Critical thickness for charge transfer across a polar film

THE MODEL
An isolated, neutral, unreconstructed film of thickness d, with its polar axis c normal to the faces, has no field outside it. Its gap and permittivity are those of GaN: Eg = 3.44 eV (compiled value, Wing 2021) and ε = 10.4 ε₀ along c (compiled value, Ioffe Institute), both at 300 K. At zero internal field its faces carry fixed charge densities +P₀ and −P₀, any immobile face charge included. We assume P₀ = 0.1 C/m², so the results below are the model's, not those of a real GaN film. Take d = 4 nm.

Electrons may pass from the valence edge at the negative face to the conduction edge at the positive face. The charge density moved is σ, with 0 ≤ σ ≤ P₀, and e > 0. Premises: the moved charge lies in sheets at the faces; the density of states is so large that filling does not shift the edges; confinement, electron–hole binding and thermal excitation are left out.

WRONG ATTEMPT (its answer is false)
1. Without transfer the field has magnitude P₀/ε, and the bands tilt by eP₀d/ε across the film.
2. The edges meet when this tilt equals Eg, so d_c = εEg/(eP₀) = 3.17 nm.
3. Since d > d_c, the faces are fully compensated: σ = P₀ = 0.1 C/m².

Stop and predict: what is the field inside the film after line 3?

THE SYMPTOM
It is zero, so the bands are flat. Each moved electron now sits a full Eg above the hole it left, and sending one back releases energy. The state in line 3 is not in equilibrium.

THE FAULTY LINE
Lines 1 and 2 stand. Line 3 fails: it takes the condition for transfer to start as proof that transfer runs to completion.

Stop and predict: how does the tilt change while charge moves?

THE MENDED DERIVATION
The moved charge reduces the face charges to ±(P₀ − σ). By Gauss's law the field has magnitude (P₀ − σ)/ε, and the tilt is e(P₀ − σ)d/ε. Moving a further dσ changes the energy per area U by

dU/dσ = Eg/e − (P₀ − σ)d/ε.

This slope rises with σ, so U has a single minimum.

• For d ≤ d_c the slope at σ = 0 is not negative. No charge moves, and the film stays insulating.
• For d > d_c charge moves until the slope is zero, where the tilt has fallen back to Eg:

σ = P₀(1 − d_c/d).

Stop and predict: what is σ just above d_c?

It starts from zero, without a jump, and tends to P₀ as d → ∞.

The moved charge density σ is plotted against the film thickness d, with P₀ = 0.1 C/m², Eg = 3.44 eV and ε = 10.4 ε₀ held fixed. Both results are zero up to d_c; there the wrong attempt jumps to P₀, while the mended σ rises continuously. The gap between them is widest just above d_c and narrows as the film thickens.

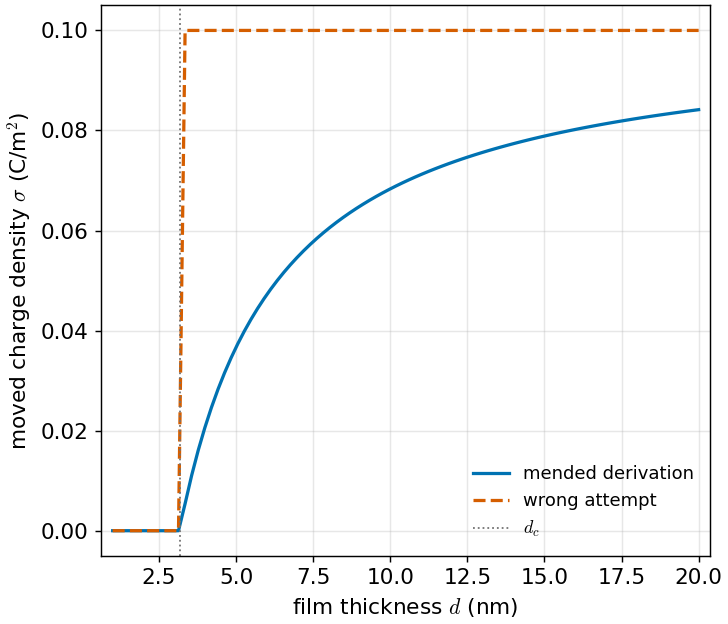

An energy check: integrating the slope from 0 to P₀ gives

U(P₀) − U(0) = (P₀²/ε)(d_c − d/2).

This is positive for d < 2d_c. Here it is +0.127 J/m², so full compensation costs more than no transfer at all. The mended σ gives −dσ²/(2ε) = −0.00940 J/m², a gain.

SIZE OF THE ERROR
At d = 4 nm the mended result is σ = 0.0208 C/m², or 20.8 % of P₀. The wrong attempt is too high by P₀d_c/d = 0.0792 C/m², a factor d/(d − d_c) = 4.81 above the mended value.